Charge a thin spherical shell evenly and put a small test charge inside. With ordinary Coulomb repulsion, $1/d$ at distance $d$, the potential is the same everywhere inside, so the test charge feels no force. Now weaken the repulsion with distance, to $e^{-\lambda d}/d$. This screened, or Yukawa, form is used here as a model for the repulsion between electrons in the 3d shell of a chromium ion.

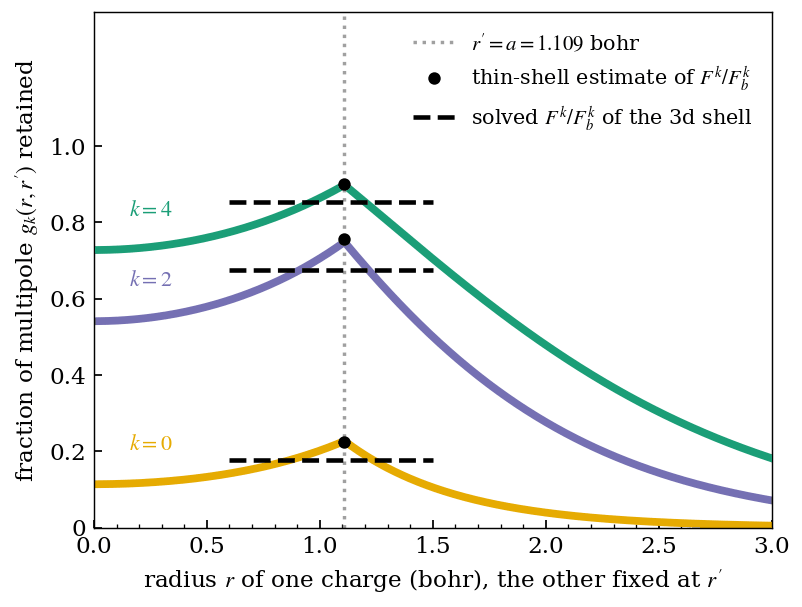

The yellow curve, $k=0$, belongs to the evenly charged shell, with radius $a=1.109$ bohr. It shows what fraction of the Coulomb potential survives. To the left of the dotted line the Coulomb potential is constant, so there the yellow curve also has the shape of the screened potential itself.

One thing carries over: at the exact centre the force is still zero, and the curve starts out level. But then it climbs. A test charge of the same sign as the shell is pushed back towards the centre. In the Coulomb case, the near wall's stronger push per unit charge is exactly balanced by the larger amount of charge on the far side. Screening weakens the far side more, and the balance is lost.

The centre also gives away the strength of the screening. Every piece of the shell is at distance $a$ from it, so the surviving fraction there is exactly $e^{-\lambda a}$. Read the left end of the yellow curve, take the natural logarithm, and divide by $-1.109$ bohr: you get $\lambda$ close to 2 bohr⁻¹. The value used was 1.956.

**From an even shell to a striped one**

Electrons in d orbitals are not spread evenly over angle, so their repulsion also contains patterned parts. For $k=2$, picture positive caps at the poles and a negative belt between them; for $k=4$, five bands of alternating sign. The total charge of each pattern is zero.

Even without screening, the potential of such a pattern fades away from the shell, because neighbouring bands cancel. It varies as $r^k$ inside and $1/r^{k+1}$ outside. Right at the shell, the relative rates of fading are therefore $k/a$ inwards and $(k+1)/a$ outwards, with average $(k+\tfrac12)/a$.

Screening adds a second reason to fade. In the equation for the potential, the two causes add as squared rates, so the combined rate $\kappa$ is roughly

$$\kappa=\sqrt{\left(\frac{k+\frac12}{a}\right)^2+\lambda^2}.$$

This is Pythagoras: the pattern supplies one side of a right triangle, screening the other, and $\kappa$ is the hypotenuse. The charge on the shell fixes how sharply the potential must bend there, so faster fading means a lower peak, in proportion to $1/\kappa$. The surviving fraction is then the pattern side divided by the hypotenuse.

- For $k=0$, the sides are 0.45 and 1.96 bohr⁻¹ and the hypotenuse is 2.01. Screening dominates the triangle, and only $0.45/2.01\approx0.22$ survives.
- For $k=4$, the pattern side is 4.06 and the hypotenuse 4.51. The screening side is as long as before, yet it hardly lengthens the hypotenuse. Divide, and look for your result among the black dots.

The dots come from this triangle, the coloured curves from the full solution for a thin shell. At the dotted line they nearly meet.

**From a thin shell to an electron cloud**

A real 3d cloud has thickness. The dashed lines show the fractions left after averaging over the radii of both electrons, using a cloud calculated for a free Cr³⁺ ion with a local-density approximation for exchange. The order of the three patterns carries over, but each dashed line lies below its dot. Two electrons in a thick cloud are usually at different radii, and the curves fall on both sides of the peak.

The averaged repulsions are called $F^0$, $F^2$ and $F^4$. Here $\lambda$ was chosen to bring $F^0$ down to 4 eV; that is an example, not a prediction for a chromium compound. Compare the upper two dashed lines: dividing the higher by the lower gives about 1.25. Screening has therefore raised the ratio $F^4/F^2$ by about a quarter, although it has lowered both quantities. The finer pattern had less long-range repulsion to lose.